\section*{Premises and conventions}

An explicit micromagnetic solver advances the magnetisation of every cell from known values. The exchange coupling between neighbouring cells then sets an upper limit on the time step. The derivation finds the fastest exchange mode of the grid and asks when a Runge--Kutta step amplifies it.

The premises are these.
\begin{itemize}
\item The magnet is divided into cubic cells of edge $a$ and volume $a^3$. The grid extends in $D$ directions, with $D$ equal to one, two or three, and is one cell thick in any remaining direction.
\item Cell $i$ carries a unit vector $\mathbf m_i$. The saturation magnetisation $M_s$ (in A/m) and the exchange stiffness $A$ (in J/m) are uniform.
\item Exchange is the only interaction kept. Its continuum energy density is $A|\nabla\mathbf m|^2$, where the square is summed over all components and directions.
\item The field $\mathbf B$ is in tesla, and $\gamma>0$ is in rad/(s\,T).
\item The state is a small disturbance of uniform magnetisation, and the Gilbert damping constant $\alpha\ge 0$ is small.
\end{itemize}

\section*{Step 1: the exchange field of a cell}

Replace each derivative by the difference between nearest neighbours divided by $a$. With every neighbour pair counted once, the energy is
\begin{equation}
E=a^3\sum_{\langle ij\rangle}A\,\frac{|\mathbf m_i-\mathbf m_j|^2}{a^2}
=Aa\sum_{\langle ij\rangle}|\mathbf m_i-\mathbf m_j|^2 .
\label{energy}
\end{equation}
The magnetic moment of a cell is $M_sa^3\mathbf m_i$, so its effective field is
\begin{equation}
\mathbf B_i=-\frac{1}{M_sa^3}\frac{\partial E}{\partial\mathbf m_i}
=\frac{2}{a^2}\,\frac{A}{M_s}\sum_{j\in n(i)}(\mathbf m_j-\mathbf m_i),
\label{field}
\end{equation}
where $n(i)$ is the set of neighbours of cell $i$. At a free surface the missing neighbours contribute no term.

\section*{Step 2: linear equation of motion}

The Landau--Lifshitz--Gilbert equation is
\begin{equation}
\frac{d\mathbf m_i}{dt}=-\gamma\,\mathbf m_i\times\mathbf B_i
+\alpha\,\mathbf m_i\times\frac{d\mathbf m_i}{dt}.
\label{llg}
\end{equation}
Write $\mathbf m_i=\hat{\mathbf z}+\mathbf u_i$ with $\mathbf u_i$ small. Because $|\mathbf m_i|=1$, the component of $\mathbf u_i$ along $\hat{\mathbf z}$ is of second order, so to first order $\mathbf u_i$ lies in the $xy$ plane. Define the grid operator $L$ by
\begin{equation}
(Lu)_i=\sum_{j\in n(i)}(u_i-u_j).
\label{laplacian}
\end{equation}
The field (\ref{field}) is then $\mathbf B_i=-\frac{2}{a^2}\,\frac{A}{M_s}(L\mathbf u)_i$, which is already of first order. In both cross products of (\ref{llg}) the factor $\mathbf m_i$ can therefore be replaced by $\hat{\mathbf z}$:
\begin{equation}
\frac{d\mathbf u_i}{dt}=\Omega\,\hat{\mathbf z}\times(L\mathbf u)_i
+\alpha\,\hat{\mathbf z}\times\frac{d\mathbf u_i}{dt},
\qquad \Omega=\frac{2\gamma A}{M_sa^2}.
\label{linear}
\end{equation}
Let $\psi_i=u_{i,x}+\mathrm i\,u_{i,y}$. The operation $\hat{\mathbf z}\times$ is a quarter turn in the plane, so it multiplies $\psi_i$ by $\mathrm i$. Equation (\ref{linear}) becomes $(1-\mathrm i\alpha)\,\dot\psi=\mathrm i\,\Omega L\psi$, or
\begin{equation}
\frac{d\psi}{dt}=\frac{\mathrm i-\alpha}{1+\alpha^2}\,\Omega L\psi .
\label{psi}
\end{equation}
The matrix $L$ is real and symmetric, so it has a complete set of orthogonal eigenvectors with real eigenvalues $\lambda$. Each eigenvector evolves independently. Its undamped angular frequency is $\omega=\Omega\lambda$.

\section*{Step 3: the fastest mode}

For any real vector $u$ on the grid,
\begin{equation}
\sum_i u_i(Lu)_i=\sum_{\langle ij\rangle}(u_i-u_j)^2
\le 2\sum_{\langle ij\rangle}(u_i^2+u_j^2)
\le 4D\sum_i u_i^2 .
\label{bound}
\end{equation}
The first inequality is $(u_i-u_j)^2\le 2(u_i^2+u_j^2)$. The second holds because a cell belongs to at most $2D$ pairs. Hence $0\le\lambda\le 4D$ for every shape cut from the grid.

The upper bound is reached on a periodic grid with an even number of cells along each of the $D$ directions. There the checkerboard pattern, with $u_i=\pm1$ and opposite signs on neighbours, gives $(Lu)_i=2D(u_i+u_i)=4Du_i$. The highest frequency is therefore
\begin{equation}
\omega_{\max}=4D\,\Omega=\frac{8D\gamma A}{M_sa^2}.
\label{wmax}
\end{equation}

A rectangular block with free surfaces has a different spectrum. Along a row of $N$ cells, numbered $j=0,\dots,N-1$, the eigenvectors are
\begin{equation}
u_j=\cos\!\left[\frac{\pi n}{N}\left(j+\tfrac12\right)\right],\qquad
\lambda_n=4\sin^2\frac{\pi n}{2N},\qquad n=0,\dots,N-1 .
\label{free}
\end{equation}
In the interior this follows from the sum formula for cosines. At the ends, the same cosine continued by one cell takes equal values on both sides of the surface, so the missing neighbour adds nothing, as required. The largest value, at $n=N-1$, is $4\cos^2(\pi/2N)$. Products of such rows are eigenvectors of the block, and their eigenvalues add:
\begin{equation}
\omega_{\mathrm{block}}=4\Omega\sum_{d}\cos^2\frac{\pi}{2N_d}<\omega_{\max}.
\label{block}
\end{equation}
The expression (\ref{wmax}) is thus the highest frequency of the even periodic grid and an upper bound for any other shape.

\section*{Step 4: what one Runge--Kutta step does}

The uniform state makes the right-hand side of the equation of motion vanish. To first order in the disturbance, each Runge--Kutta stage therefore acts on (\ref{psi}). For one mode of amplitude $c$, write $\dot c=\mu c$ and $z=\mu\,\Delta t$, with
\begin{equation}
z=\frac{\mathrm i-\alpha}{1+\alpha^2}\,s,\qquad s=\omega\,\Delta t .
\label{z}
\end{equation}
The four stages of the classical fourth-order method, each multiplied by $\Delta t$ and divided by $c$, are
\begin{equation}
k_1=z,\quad k_2=z\left(1+\tfrac12k_1\right),\quad
k_3=z\left(1+\tfrac12k_2\right),\quad k_4=z(1+k_3).
\end{equation}
The new amplitude is $R(z)\,c$, with
\begin{equation}
R(z)=1+\frac{k_1+2k_2+2k_3+k_4}{6}
=1+z+\frac{z^2}{2}+\frac{z^3}{6}+\frac{z^4}{24}.
\label{R}
\end{equation}
A mode grows from step to step if $|R|>1$ and decays if $|R|<1$.

\section*{Step 5: the limit without damping}

For $\alpha=0$, $z=\mathrm is$. Separating real and imaginary parts gives
\begin{equation}
|R|^2=\left(1-\frac{s^2}{2}+\frac{s^4}{24}\right)^2
+\left(s-\frac{s^3}{6}\right)^2 .
\end{equation}
The terms in $s^2$ and $s^4$ cancel, and the rest is
\begin{equation}
|R|^2=1-\frac{s^6}{72}+\frac{s^8}{576}
=1-\frac{s^6\,(8-s^2)}{576}.
\label{R2}
\end{equation}
A mode with $s>0$ decays for $s<2\sqrt2$ and grows for $s>2\sqrt2$. The uniform mode, with $s=0$, keeps its amplitude. Since every mode has $\omega\le\omega_{\max}$, none grows if
\begin{equation}
\Delta t<\frac{2\sqrt2}{\omega_{\max}}
=\frac{\sqrt2\,M_sa^2}{4D\gamma A}.
\label{limit}
\end{equation}
On the even periodic grid a larger step amplifies the checkerboard mode, so there the condition is also necessary up to the marginal case of equality.

\section*{Step 6: weak damping}

To first order in $\alpha$, (\ref{z}) reads $z=\mathrm is-\alpha s$. The change of $|R|^2$ is $-2\alpha s\,h(s)$ with $h=\mathrm{Re}[R^*(\mathrm is)\,R'(\mathrm is)]$. From (\ref{R}), $R'=R-z^4/24$, so
\begin{equation}
h(s)=|R|^2-\frac{s^4}{24}\left(1-\frac{s^2}{2}+\frac{s^4}{24}\right)
=1-\frac{s^4}{24}+\frac{s^6}{144}.
\label{h}
\end{equation}
For $s>0$ the function $h$ has its minimum, 0.778, where the derivative $h'(s)=s^3(s^2-4)/24$ vanishes. So $h$ is positive, and weak damping lowers $|R|$ for every mode with $s>0$. The neglected terms are bounded by a constant times $\alpha^2s$ on $0\le s\le2\sqrt2$, because $|R|=1$ at $s=0$ for every $\alpha$. For small enough $\alpha$ they cannot reverse the sign, and (\ref{limit}) remains sufficient.

The shifted threshold follows by setting $s=2\sqrt2+\delta$. To first order in $\delta$ and $\alpha$, with the slope of (\ref{R2}), the condition $|R|^2=1$ becomes
\begin{equation}
\left[\frac{s^5(s^2-6)}{72}\,\delta-2\alpha s\,h(s)\right]_{s=2\sqrt2}=0,
\qquad
s_c=2\sqrt2+\frac98\,h(2\sqrt2)\,\alpha+O(\alpha^2).
\label{sc}
\end{equation}
The coefficient of $\alpha$ is 2.125.

\section*{Step 7: cost of a finer grid}

At fixed $D$, $A$, $M_s$ and $\gamma$, the limit (\ref{limit}) is proportional to $a^2$. Halving the cell edge quarters the permitted step. For a three-dimensional block of fixed size, the number of cells also rises by a factor of eight. A run over a fixed simulated time, made at the limit (\ref{limit}), then needs 32 times as many cell updates.

\section*{Numerical illustration: a model garnet waveguide}

Take a model garnet waveguide with free surfaces on cubic cells of 10 nm. It is 1000 cells long, 20 cells wide and 5 cells thick, so $D=3$. The material parameters are assumed: $A$ = 3.5 × 10⁻¹² J/m, $M_s$ = 1.4 × 10⁵ A/m, $\alpha$ = 0.001 and a $g$ factor of 2. The results belong to this model.

The gyromagnetic ratio $\gamma=g\mu_B/\hbar$ is 1.76 × 10¹¹ rad/(s\,T). Equation (\ref{wmax}) gives $\omega_{\max}$ = 1.06 rad/ps, and (\ref{limit}) gives
\begin{center}
$\Delta t<$ 2.68 ps.
\end{center}
For cells of half the edge the same formula gives 0.670 ps.

The free surfaces lower the highest frequency to $\omega_{\mathrm{block}}$ = 1.02 rad/ps by (\ref{block}). With the damped threshold found from $|R|=1$, $s_c$ = 2.8305, this waveguide becomes unstable at 2.78 ps, slightly above the general bound.

How does the factor by which one step multiplies the amplitude of this waveguide's fastest mode depend on the time step? The plot compares the Runge--Kutta factor $|R|$ with that of the exact solution of (\ref{psi}), for cells of 10 nm and $\alpha$ = 0.001. The two agree closely for small steps, but the Runge--Kutta factor then falls well below the exact one before it rises steeply and passes one at 2.78 ps.

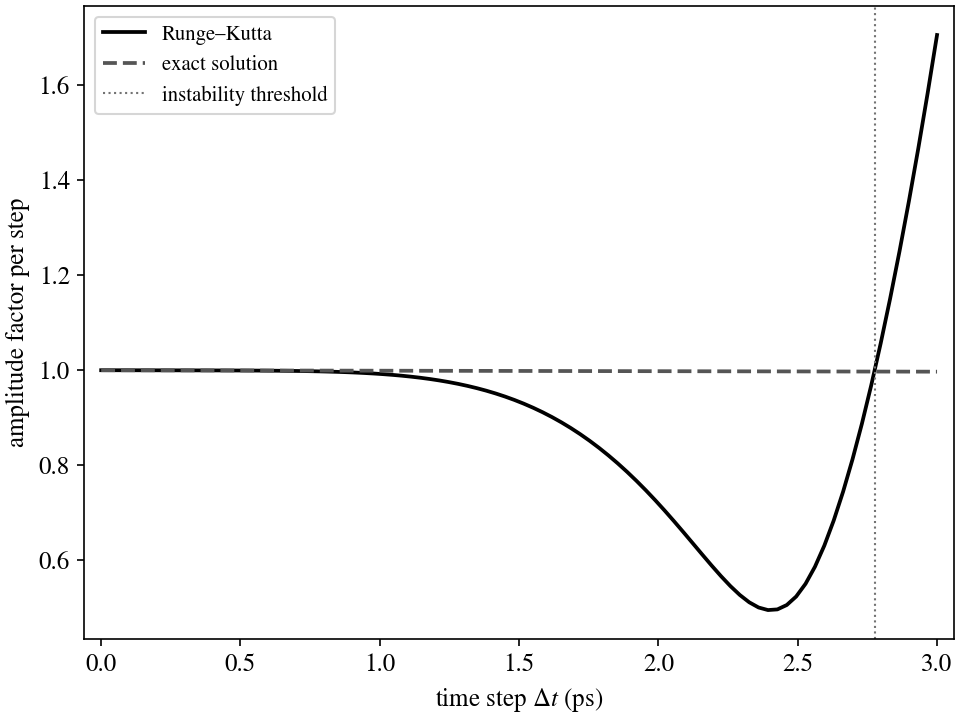

Two trial steps show the difference for the fastest mode:
\begin{itemize}
\item At $\Delta t$ = 2.5 ps, one step multiplies its amplitude by 0.528. The run is stable. The exact solution of (\ref{psi}) has the factor 0.9975 over the same time, so the integrator removes this mode faster than the physical damping does. Stability does not imply accuracy for this mode.
\item At $\Delta t$ = 3 ps, one step multiplies its amplitude by 1.71. After 20 steps the linear equation gives a growth factor of 4.32 × 10⁴, and the run is unstable.
\end{itemize}